# Subdiffusive early loss from an exponential trap tail

## Statement

Electrons are stored in a continuous nitride layer under a gate of length $L$. They move along the layer by release from traps and recapture. The trap density falls with depth $E$ as $e^{-E/kT_0}$, and the temperature satisfies $T<T_0$. Put

$$a=\frac{T}{T_0}<1 .$$

For times $t$ long enough that the tail of the release-time distribution governs the motion, the displacement $x$ along the layer obeys

$$\langle x^2\rangle\simeq\frac{2Kt^{a}}{\Gamma(1+a)},\qquad \langle |x|\rangle\simeq\frac{\sqrt{K t^{a}}}{\Gamma(1+a/2)} ,\tag{1}$$

where $K$ is a generalised diffusion coefficient with the dimension length$^2$/time$^a$. As long as $\sqrt{Kt^a}\ll L$, the fraction of the charge that lies outside the gate is

$$f(t)\simeq\frac{\sqrt{K t^{a}}}{L\,\Gamma(1+a/2)} .\tag{2}$$

The loss grows as $t^{a/2}$. It counts electrons beyond both gate edges.

## Premises and conventions

1. **Geometry.** The coordinate $x$ runs along the layer, which continues without end on both sides of the gate. At $t=0$ the electrons fill $0<x<L$ uniformly, and there are none elsewhere. An electron that leaves and returns counts as retained. Loss through the adjoining dielectrics is excluded.
2. **Traps.** Depth $E$ is counted downward from the conduction band edge. A trap releases its electron at the rate $r(E)=\nu e^{-E/kT}$. Each capture, including the one at $t=0$, draws a depth independently from the normalised density $g(E)$. Traps are sparsely filled, so the electrons move independently.
3. **Tail.** For $E\to\infty$, $g(E)\simeq (C/kT_0)\,e^{-E/kT_0}$ with a constant $C>0$. Moreover $g(E)\le M e^{-E/kT_0}$ for all $E$, with some constant $M$.
4. **Hops.** Each release is followed at once by a hop $\xi$ and recapture. There is no lateral field. The hop density is $p(\xi)=e^{-|\xi|/b}/(2b)$, so that $\langle\xi^2\rangle=2b^2$.

The Laplace transform is $\tilde h(s)=\int_0^\infty e^{-st}h(t)\,dt$ with $s>0$. The Fourier transform is $\hat p(k)=\int_{-\infty}^{\infty} e^{-ikx}p(x)\,dx$. The symbol $\psi(s)$ denotes the Laplace transform of the probability density of the release time.

## Proof

### Step 1: the exponential tail gives a power law in time

A trap with release rate $r$ has the release-time density $re^{-rt}$, whose transform is $r/(r+s)$. Averaging over depth gives

$$1-\psi(s)=\int g(E)\,\frac{s}{s+r(E)}\,dE .$$

Substitute $E=kT\ln(\nu/s)+kTz$. Then $r/s=e^{-z}$ and $e^{-E/kT_0}=(s/\nu)^a e^{-az}$. By premise 3 the integrand, divided by $(s/\nu)^a$, tends to $aC\,e^{-az}/(1+e^{-z})$ as $s\to0$. It is bounded by $MkT\,e^{-az}/(1+e^{-z})$, which is integrable for $0<a<1$. Dominated convergence therefore allows the limit inside the integral. With $v=e^{-z}$,

$$\int_{-\infty}^{\infty}\frac{e^{-az}}{1+e^{-z}}\,dz=\int_0^\infty\frac{v^{a-1}}{1+v}\,dv=\frac{\pi}{\sin\pi a}.$$

Hence

$$1-\psi(s)\simeq (s\tau)^a,\qquad \tau^a=\frac{C}{\nu^{a}}\,\frac{\pi a}{\sin\pi a}\qquad(s\to0).\tag{3}$$

The same substitution with $1/t$ in place of $s$ gives the probability that an electron is still in its trap after a time $t$:

$$\int g(E)\,e^{-r(E)t}\,dE\simeq C\,\Gamma(1+a)\,(\nu t)^{-a}.$$

The release times thus have a power-law tail of exponent $a$.

### Step 2: the displacement after many releases

The probability that exactly $n$ releases have occurred by time $t$ has the transform $\psi^n(1-\psi)/s$. It contains $n$ completed waiting times and one unfinished one. After $n$ hops the Fourier transform of the displacement density is $\hat p^{\,n}$, with $\hat p(k)=1/(1+b^2k^2)$. The geometric sum over $n$ is

$$\tilde P(k,s)=\frac{1-\psi}{s}\,\frac{1}{1-\psi\hat p(k)}
=\frac{1-\psi}{s}\left[1+\frac{\psi}{1-\psi+b^2k^2}\right].$$

Write $m=\sqrt{1-\psi}$. Since $1/(m^2+b^2k^2)$ is the Fourier transform of $e^{-m|x|/b}/(2bm)$,

$$\tilde P(x,s)=\frac{m^2}{s}\left[\delta(x)+\frac{\psi}{2bm}\,e^{-m|x|/b}\right].$$

The delta function stands for electrons not yet released and contributes nothing to the moments below. Integration over $x$ gives

$$\widetilde{\langle|x|\rangle}=\frac{b\,\psi}{s\sqrt{1-\psi}},\qquad
\widetilde{\langle x^2\rangle}=\frac{2b^2\psi}{s(1-\psi)} .\tag{4}$$

### Step 3: the long-time moments

For $s\to0$, $\psi\to1$. Insert (3) into (4) and define

$$K=\frac{b^2}{\tau^a}=\frac{b^2\nu^a}{C}\,\frac{\sin\pi a}{\pi a}.\tag{5}$$

Then

$$\widetilde{\langle|x|\rangle}\simeq\sqrt K\,s^{-1-a/2},\qquad \frac{1}{2}\,\widetilde{\langle x^2\rangle}\simeq K\,s^{-1-a}.$$

Karamata's Tauberian theorem applies to non-negative, non-decreasing functions of time. It states that a transform behaving as $A s^{-1-p}$ for $s\to0$, with $p>0$, belongs to a function behaving as $A t^p/\Gamma(1+p)$ for $t\to\infty$.

Both moments meet the condition, because the number of hops never decreases and no hop lowers either moment. For the second moment, each hop adds $2b^2$. For the first, the symmetry of $\xi$ gives

$$\langle|x+\xi|\rangle=\tfrac12\langle|x+\xi|+|x-\xi|\rangle\ge\langle|x|\rangle .$$

Taking $p=a/2$ and $p=a$ yields (1).

### Step 4: from displacement to lost charge

Consider an electron that starts at a uniformly distributed point of $(0,L)$ and is displaced by $x$. If $|x|<L$, the starting points from which it ends outside fill a strip of width $|x|$ at one edge. If $|x|\ge L$, every starting point leads outside. Therefore, at all times,

$$f(t)=\frac{\langle\min(|x|,L)\rangle}{L}.\tag{6}$$

The difference $|x|-\min(|x|,L)$ is zero for $|x|\le L$ and equals $|x|-L$ otherwise. It cannot exceed $x^2/(4L)$, because

$$\frac{x^2}{4L}-(|x|-L)=\frac{(|x|-2L)^2}{4L}\ge0 .$$

Consequently

$$\frac{\langle|x|\rangle}{L}-\frac{\langle x^2\rangle}{4L^2}\;\le\; f(t)\;\le\;\frac{\langle|x|\rangle}{L}.\tag{7}$$

By (1), the ratio of the subtracted term to the upper bound is

$$\frac{\langle x^2\rangle}{4L\langle|x|\rangle}\simeq\frac{\sqrt{Kt^a}}{2L}\,\frac{\Gamma(1+a/2)}{\Gamma(1+a)} .$$

It vanishes when $\sqrt{Kt^a}/L\to0$. In the joint limit of long $t/\tau$ and small $\sqrt{Kt^a}/L$, the two bounds merge into (2). This completes the proof.

## Consequences

**Time dependence.** Between two times in the range of (2), the loss grows by the factor $(t_2/t_1)^{a/2}$. Neither the gate length nor $K$ enters this factor.

**Comparison with ordinary diffusion.** If the release time has a finite mean $\bar\tau$, then $1-\psi\simeq s\bar\tau$. Steps 2 to 4 hold with $a=1$ and $K=b^2/\bar\tau$. Since $\Gamma(3/2)=\sqrt\pi/2$, the loss becomes $2\sqrt{Kt/\pi}/L$, which grows as $t^{1/2}$.

**Loss without $K$.** Eliminating $K$ between (1) and (2) expresses the loss through the root-mean-square displacement:

$$f\simeq\frac{\sqrt{\langle x^2\rangle}}{L}\,\frac{\sqrt{\Gamma(1+a)/2}}{\Gamma(1+a/2)} .$$

## Numerical illustration: a model silicon-rich nitride

### The trap band

The layer is a model silicon-rich nitride with $T_0=$ 450 K, held at $T=$ 358 K. The exponent is $a=$ 0.796. At this temperature the trap density is assumed to be a band centred at depth $E_m$ with exponential flanks:

$$g(E)=\frac{\sin\pi a}{2\pi kT}\;\frac{1}{\cosh[(E-E_m)/kT_0]+\cos\pi a}.\tag{8}$$

Its deep flank has the form required by premise 3, with $C=e^{E_m/kT_0}\sin(\pi a)/(\pi a)$. Equation (3) then gives

$$\tau=\nu^{-1}e^{E_m/kT}.$$

For this band $\psi$ is known at every $s$:

$$\psi(s)=\frac{1}{1+q},\qquad q=(s\tau)^a .\tag{9}$$

The proof uses Cauchy's formula. Let $F(s)$ be analytic off the negative real axis and real for $s>0$, with continuous boundary values on the cut. Let $F\to0$ at infinity and $sF\to0$ at the origin. A contour around the cut then gives

$$F(s)=\frac1\pi\int_0^\infty\frac{-\operatorname{Im}F(re^{i\pi})}{s+r}\,dr .\tag{10}$$

Apply this to $F=(1-\psi)/s$ with $\psi$ from (9). On the upper side of the cut $q=we^{i\pi a}$ with $w=(r\tau)^a$, and

$$-\frac1\pi\operatorname{Im}F=\frac{1}{\pi r}\,\frac{w\sin\pi a}{1+2w\cos\pi a+w^2}.$$

Comparison with the first equation of step 1 identifies this as the density of release rates. With $w=e^{-(E-E_m)/kT_0}$ and $|dr|/r=dE/kT$, it becomes (8).

### The mean displacement at finite time

From (4) and (9), $\widetilde{\langle x^2\rangle}=2b^2/(sq)$. For this band the first formula of (1) is therefore an equality at all times. For the mean absolute displacement,

$$\widetilde{\langle|x|\rangle}=\frac bs\,G(s),\qquad G=\frac{1}{\sqrt{q(1+q)}} .$$

Apply (10) to $G$ and use the fact that $1/[s(s+r)]$ is the transform of $(1-e^{-rt})/r$. With $y=\ln w$ as integration variable,

$$\langle|x|\rangle=\frac{b}{\pi a}\int_{-\infty}^{\infty}\left(1-e^{-(t/\tau)e^{y/a}}\right)\frac{\sin(\pi a/2+\beta)}{\sqrt w\,D^{1/4}}\,dy,\tag{11}$$

$$D=1+2w\cos\pi a+w^2,\qquad \beta=\arctan\frac{w\sin\pi a}{\sqrt D+1+w\cos\pi a}.$$

Here $2\beta$ is the phase of $1+we^{i\pi a}$, and $\sqrt D$ is its modulus.

### Values

The gate length is $L=$ 30 nm and the storage time is $t=$ 1000 s. The assumed model parameters are a band centre $E_m=$ 1.0 eV, an attempt frequency $\nu=$ 10¹³ s⁻¹ and a hop scale $b=$ 0.5 nm. Formula (8) extends to negative depths, where it places a share of 1.5 × 10⁻¹² of the traps.

| Quantity | Value |
|---|---|
| Time scale $\tau$ | 12.0 s |
| Coefficient $K$ | 0.0347 nm² s$^{-a}$ |
| Length $\sqrt{Kt^a}$ | 2.91 nm |
| Root-mean-square displacement | 4.26 nm |
| Early loss from (2) | 10.9 % |
| Upper bound in (7), with $\langle\lvert x\rvert\rangle$ from (11) | 10.8 % |
| Lower bound in (7), with $\langle\lvert x\rvert\rangle$ from (11) | 10.3 % |

The early-loss formula gives 10.9 %, while the loss of the model at this finite time lies between 10.3 % and 10.8 %. Within the range of (2), a tenfold longer time multiplies the loss by 2.50. The $t^{1/2}$ law would multiply it by 3.16. These values belong to the model with its assumed parameters.

The early-loss formula and the lower bound merge at small $\sqrt{Kt^a}/L$ and separate as this ratio grows; at a ratio of 1/2 they stand at 56.3 % and 42.9 %. Both curves are the bounds (7) with the long-time moments (1), for which (2) is itself the upper bound, at fixed $a=$ 0.796. The vertical line marks the model layer after 1000 s under a gate of 30 nm, where the bounds are still close together.

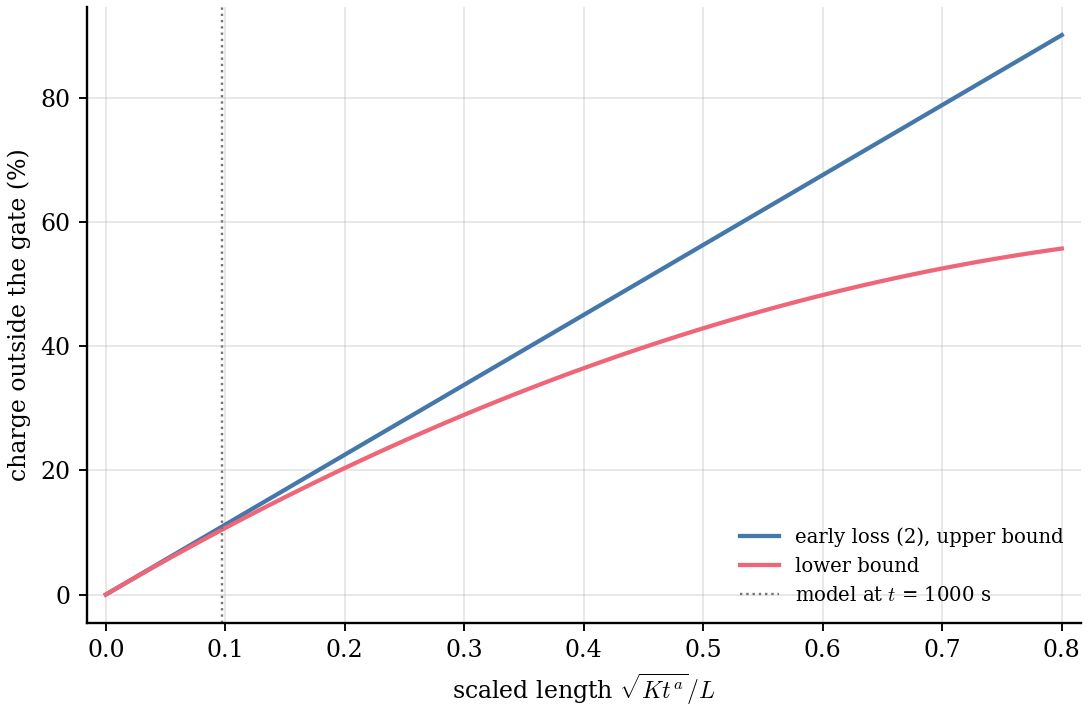

